# Filler-depleted layer formed before an underfill gels

**The result under comment.** Equal spheres of radius $a$ and volume fraction $\phi$ settle in a resin whose viscosity grows as $\mu(t)=\mu_0e^{t/\tau}$. The clear layer left under the die approaches the thickness

$$\delta_\infty=\frac{2\,\Delta\rho\,g\,a^2\,\tau}{9\,\mu_0}\,(1-\phi)^m ,$$

provided that the deposit growing from the substrate does not reach the lower edge of the clear layer.

**Premises and conventions.**

- The gap is horizontal, of height $H$, with the die above and the substrate below. Bumps and edges are left out, so all quantities depend on height and time alone.
- At $t=0$ the gap is full, flow has stopped, the temperature is uniform and constant, and $\phi$ is uniform.
- The resin is Newtonian with the same viscosity at every height. Inertia of spheres and resin is omitted, and so is Brownian motion until the comment on sharpness.
- $\Delta\rho=\rho_p-\rho_l>0$ is the density of the filler minus that of the resin, and $g$ is the acceleration of gravity.
- Settling speeds are positive downward and measured relative to the substrate. Speeds of rising fronts are positive upward.

## Comment 1. On "the Stokes speed", when the viscosity changes

Without inertia, the forces on a sphere balance at each instant. For an isolated sphere with no slip at its surface, Stokes' law gives the drag $6\pi\mu a v$. Weight minus buoyancy is $\tfrac43\pi a^3\Delta\rho\,g$. Hence

$$6\pi\mu(t)\,a\,v_S(t)=\tfrac43\pi a^3\Delta\rho\,g
\quad\Longrightarrow\quad
v_S(t)=\frac{2\,\Delta\rho\,g\,a^2}{9\,\mu(t)}=\frac{2\,\Delta\rho\,g\,a^2}{9\,\mu_0}\,e^{-t/\tau}.$$

The balance contains no time derivative. The present viscosity therefore fixes the present speed, and the history of the cure does not enter.

## Comment 2. On "hindered": which speed, which density, which viscosity

The Richardson–Zaki law for equal spheres at low Reynolds number is taken as a premise:

$$v(\phi,t)=v_S(t)\,(1-\phi)^m .$$

Here $v$ is the speed relative to the substrate in a closed gap, where the net volume flux through any horizontal plane is zero. Three points follow from this convention.

*Return flow.* If the resin rises at mean speed $u$, zero net flux requires $\phi v=(1-\phi)u$. The speed of the spheres relative to the resin is then

$$v+u=v+\frac{\phi v}{1-\phi}=\frac{v}{1-\phi}.$$

The law already gives $v$, so no further correction for return flow is due.

*Density.* The mean density of the suspension is $\phi\rho_p+(1-\phi)\rho_l$, and

$$\rho_p-\big[\phi\rho_p+(1-\phi)\rho_l\big]=(1-\phi)\,\Delta\rho .$$

Because $v_S$ is defined for an isolated sphere in resin, it contains $\Delta\rho$ and not this smaller difference.

*Viscosity.* For the same reason $\mu$ is the viscosity of the resin without filler. Inserting the viscosity of the filled paste would count the influence of the neighbours twice.

## Comment 3. On "the suspension below stays uniform"

Let $f(\phi)=\phi(1-\phi)^m$. The downward volume flux of filler per unit area is $\phi v=v_S(t)f(\phi)$. With $z$ measured upward, conservation of filler reads

$$\frac{\partial\phi}{\partial t}=v_S(t)\,\frac{\partial f(\phi)}{\partial z}.$$

Where $\phi$ is uniform, the right side vanishes. The volume fraction there keeps its initial value until a front from above or below arrives. The growing viscosity does not alter this, since it changes the flux equally at every height.

It is convenient to replace time by the distance an isolated sphere would have fallen,

$$s(t)=\int_0^t v_S(t')\,dt' .$$

Division by $v_S$ gives $\partial\phi/\partial s=\partial f/\partial z$, in which the viscosity no longer appears. Curing thus decides how far the process runs, and not the sequence of layers through which it passes.

## Comment 4. On "the interface falls with the particles"

Consider a front with volume fraction $\phi_1$ above it and $\phi_2$ below it. If it rises by $dh$, the filler content of the strip it crosses grows by $(\phi_2-\phi_1)\,dh$ per unit area. The supply is the flux entering from above minus the flux leaving below, $(f_1-f_2)\,ds$. Therefore

$$\frac{dh}{ds}=\frac{f(\phi_1)-f(\phi_2)}{\phi_2-\phi_1}.$$

At the lower edge of the clear layer $\phi_1=0$ and $\phi_2=\phi$, so

$$\frac{dh}{ds}=-\frac{f(\phi)}{\phi}=-(1-\phi)^m .$$

The edge descends at the speed of the spheres just below it. Its descent equals the thickness $\delta$ of the clear layer, and $\delta=(1-\phi)^m s$.

The edge also stays sharp. Spheres left behind in a dilute zone of fraction $\psi<\phi$ fall at $(1-\psi)^m$ per unit $s$, which exceeds $(1-\phi)^m$ for $m>0$. They catch up with the suspension.

## Comment 5. On "final thickness"

The integral for $s$ is

$$s(t)=\frac{2\,\Delta\rho\,g\,a^2}{9\mu_0}\int_0^t e^{-t'/\tau}\,dt'
=\frac{2\,\Delta\rho\,g\,a^2\,\tau}{9\mu_0}\left(1-e^{-t/\tau}\right).$$

Multiplication by $(1-\phi)^m$ gives

$$\delta(t)=\delta_\infty\left(1-e^{-t/\tau}\right),\qquad
\delta_\infty=\frac{2\,\Delta\rho\,g\,a^2\,\tau}{9\mu_0}(1-\phi)^m .$$

The exponential viscosity law is finite at every finite time, so it contains no gel point. If the resin gels at $t_g$ and the spheres are then held fast, the frozen thickness is $\delta(t_g)$. It falls short of $\delta_\infty$ by the fraction $e^{-t_g/\tau}$.

Two readings follow. First, $\delta_\infty=v(\phi,0)\,\tau$: the whole layer equals the distance covered in one time $\tau$ at the initial speed. Second, half of $\delta_\infty$ has formed when $e^{-t/\tau}=\tfrac12$, that is at $t=\tau\ln2$.

## Comment 6. On "if the sediment does not reach the interface"

Let the spheres come to rest on the substrate in a rigid deposit of volume fraction $\phi_s>\phi$. The flux in the deposit is zero, and the flux law $f$ applies below $\phi_s$. Suppose first that the deposit borders directly on the original suspension. The front formula, with flux $f(\phi)$ above and zero below, gives the growth rate of the deposit height $b$:

$$\frac{db}{ds}=\frac{f(\phi)}{\phi_s-\phi}\equiv k
\quad\Longrightarrow\quad b=\frac{\phi}{\phi_s-\phi}\,\delta .$$

The deposit has not met the clear layer while $\delta+b<H$. Since $\delta+b=\delta\,\phi_s/(\phi_s-\phi)$, the condition is

$$\delta<H\left(1-\frac{\phi}{\phi_s}\right).$$

If the two meet, all filler lies in the deposit, so $\phi H=\phi_s b$. The clear layer then stops at $H(1-\phi/\phi_s)$, and the formula for $\delta_\infty$ no longer applies.

## Comment 7. On the hidden assumption of a direct border

A layer of intermediate fraction $\psi$, with $\phi<\psi<\phi_s$, might grow between deposit and suspension and reach the interface earlier. To exclude it, define

$$q(\psi)=\frac{f(\psi)}{\phi_s-\psi},\qquad q(\phi)=k .$$

This is the speed at which the deposit would rise into such a layer. Its logarithmic derivative is

$$\frac{q'}{q}=\frac1\psi-\frac{m}{1-\psi}+\frac1{\phi_s-\psi}
=\frac{m\psi^2-(m+1)\phi_s\psi+\phi_s}{\psi(1-\psi)(\phi_s-\psi)} .$$

The denominator is positive. The numerator has its minimum at $\psi=(m+1)\phi_s/(2m)$, with the value

$$\phi_s\left[1-\frac{(m+1)^2\phi_s}{4m}\right].$$

It is positive for all $\psi$ if

$$\phi_s<\frac{4m}{(m+1)^2}.$$

Under this condition $q$ increases, so $f(\psi)>k(\phi_s-\psi)$. Subtracting this from $f(\phi)=k(\phi_s-\phi)$ gives

$$\frac{f(\phi)-f(\psi)}{\psi-\phi}<k<q(\psi).$$

The left side is the speed of the intermediate layer's upper edge, and the right side is that of its lower edge. The lower edge is faster, so the layer cannot grow from the substrate.

A layer whose fraction varies continuously down from $\psi$ to $\phi$ has an upper edge of speed $-f'(\phi)$. From $q'(\phi)>0$ it follows that $-f'(\phi)<k$, so this layer is excluded in the same way. The direct border of Comment 6 is thus justified whenever the condition on $\phi_s$ holds.

## Comment 8. On a sharp edge in the presence of Brownian motion

For an isolated sphere at absolute temperature $T$, the Stokes–Einstein relation gives $D(t)=k_BT/[6\pi\mu(t)a]$. The variance of its vertical displacement grows at the rate $2D(t)$. Over the whole cure, the root-mean-square displacement is

$$\ell=\left[\int_0^\infty\frac{2k_BT}{6\pi\mu_0a}\,e^{-t/\tau}dt\right]^{1/2}
=\left(\frac{k_BT\,\tau}{3\pi\mu_0a}\right)^{1/2}.$$

The ratio $\ell/\delta_\infty$ measures single-sphere Brownian spreading against the layer thickness.

## Numerical illustration: alumina-filled underfill at 150 °C

The filler radius is 5 µm. All other material and process parameters below are assumed values of a model underfill:

| Quantity | Value |
|---|---|
| Density excess $\Delta\rho$ (assumed) | 2800 kg/m³ |
| Initial resin viscosity $\mu_0$ (assumed) | 0.05 Pa s |
| Viscosity growth time $\tau$ (assumed) | 60 s |
| Gel time $t_g$ (assumed) | 480 s |
| Filler volume fraction $\phi$ (assumed) | 0.3 |
| Exponent $m$ (assumed) | 4.65 |
| Deposit fraction $\phi_s$ (assumed) | 0.55 |
| Gap height $H$ (assumed) | 100 µm |

With $g$ = 9.81 m/s², the steps are as follows.

1. The initial Stokes speed is 3.05 µm/s. Multiplied by $\tau$, it gives a total fall of 183 µm for an isolated sphere.
2. The hindrance factor $(1-\phi)^m$ is 0.190. The final thickness is therefore $\delta_\infty$ = 34.9 µm.
3. At the gel time the thickness is 34.9 µm, short of $\delta_\infty$ by 0.034 %. Half of $\delta_\infty$ has formed after 41.6 s.
4. The bound $4m/(m+1)^2$ is 0.583, which exceeds the assumed $\phi_s$. The deposit therefore borders directly on the suspension.
5. The deposit height corresponding to $\delta_\infty$ is 41.8 µm. The clear layer could grow to 45.5 µm before meeting the deposit, which is more than $\delta_\infty$. The condition of the result is met.
6. The Brownian displacement $\ell$ is 0.386 µm, less than one fiftieth of $\delta_\infty$.

For this model underfill, the filler-depleted layer under the die is **34.9 µm** thick when the resin gels.

Step 5, the comparison of $\delta_\infty$ with the thickness at which the clear layer meets the deposit, is plotted here against the filler fraction $\phi$, with the radius held at 5 µm and all other parameters as in the table. The condition of the result is met only where $\delta_\infty$ lies below the limit, between $\phi$ = 0.207 and 0.515. Outside this range the deposit reaches the interface, and the clear layer stops at the limit.

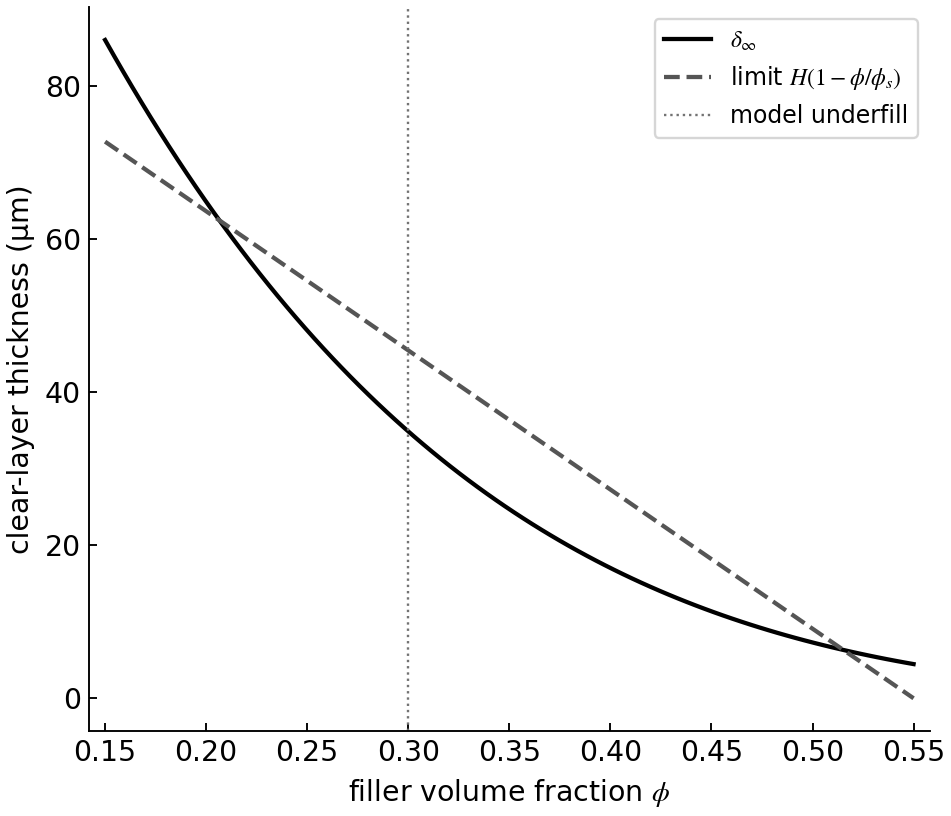

